Dear colleague,

Here is the gel-edge roughness of your defocused hafnium-oxo film, set as a problem for a model film.

PROBLEM

A negative-tone film of thickness h = 40 nm is exposed across a straight edge. The dose D depends on x alone, and x increases towards the exposed side. At the edge the logarithmic dose slope s = d(ln D)/dx is 0.02 nm⁻¹ out of focus and 0.06 nm⁻¹ in focus.

The film is modelled as grains on a simple cubic lattice of assumed spacing a = 1 nm. Neighbouring grains bond independently, with probability (conversion) p = 1 − exp(−D/D₀), where D₀ is a constant dose. The assumed gel threshold is p_c = 0.249, and the assumed correlation-length exponent is ν = 0.876. The developer removes every cluster not connected to the exposed side.

Find the roughness σ of the gel edge out of focus, and its ratio to the value in focus. The edge is the outer profile: the first gel met along x from the unexposed side.

SOLUTION

1. Conversion gradient. Put x = 0 where p = p_c. The dose there satisfies D_c/D₀ = −ln(1 − p_c). Differentiating p gives

g = dp/dx = (1 − p_c)(D_c/D₀)s = −(1 − p_c) ln(1 − p_c) s.

Out of focus, g = 0.00430 nm⁻¹, so the dimensionless product is ag = 0.00430.

2. Width of the critical zone. I take p = p_c + gx across the zone and a correlation length ξ = a|p − p_c|^(−ν), with its prefactor assumed to be a on both sides of the threshold. Then

ξ(x) = a(g|x|)^(−ν).

This length falls as |x| grows, so it equals the distance from the threshold plane at one value, |x| = w. Nearer the plane, ξ exceeds that distance, and clusters extend across the threshold. Farther away, ξ is smaller than the distance. Setting ξ(w) = w gives

w^(1+ν) = a g^(−ν).

Dividing by a^(1+ν) gives (w/a)^(1+ν) = (ag)^(−ν), hence

w = a(ag)^(−ν/(1+ν)).

The scaling hypothesis makes σ proportional to w. I assume a coefficient of 1, so σ = w.

3. Numbers. The power of ag is −ν/(1+ν) = −0.467. Therefore

σ = (1 nm) × (0.00430)^(−0.467) = 12.7 nm.

The full zone, 2w = 25.5 nm, is narrower than the film is thick, which is the condition I set for using the three-dimensional exponent. At its outer limit, x = −w, the linear profile gives p = 0.194, which is still positive.

4. Effect of defocus. With a and p_c fixed, g is proportional to s, so

σ(defocused)/σ(focused) = (s_focused/s_defocused)^(ν/(1+ν)) = 1.67.

In focus, σ = 7.62 nm. The slope falls by a factor of 3, but the roughness rises by the smaller factor above, because the power ν/(1+ν) is less than 1.

The out-of-focus correlation length meets the rising line |x| farther from the threshold plane than the in-focus one does. The falling curves are ξ(x) for s = 0.02 nm⁻¹ and 0.06 nm⁻¹, with a = 1 nm, p_c = 0.249 and ν = 0.876 held fixed, and each crossing marks the width w = σ.

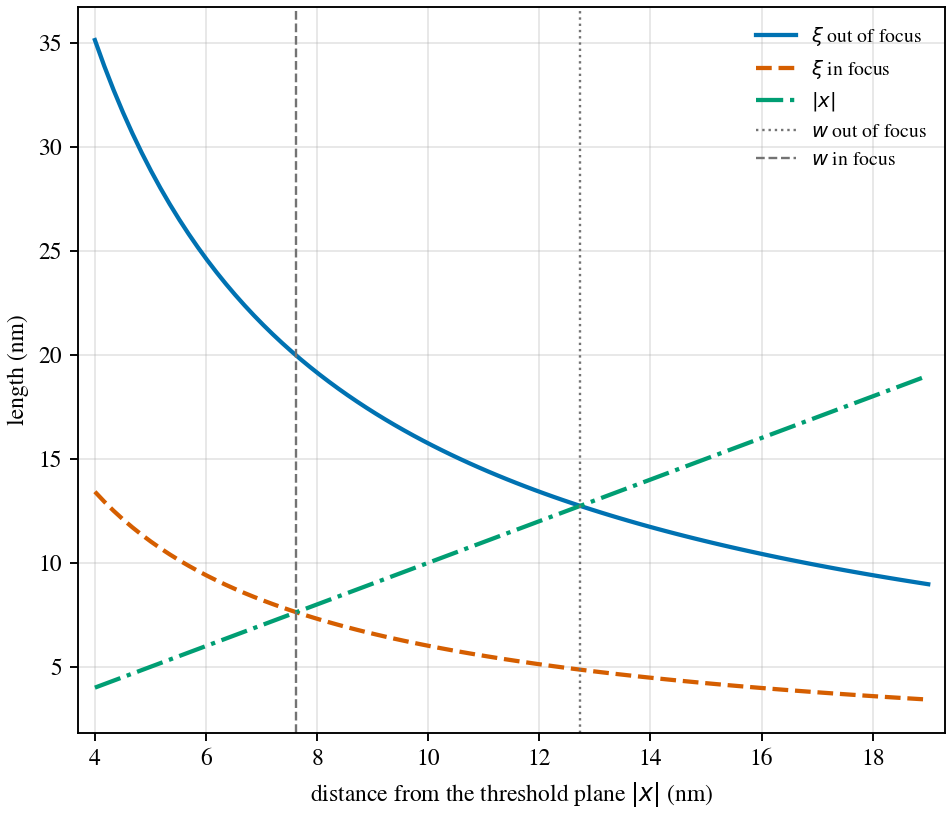

For a film one grain thick, the two-dimensional exponent ν = 4/3 replaces the assumed one, and the same derivation gives σ ∝ a(ag)^(−4/7).

ANSWER

The model's gel edge has a roughness of 12.7 nm out of focus, 1.67 times its value in focus.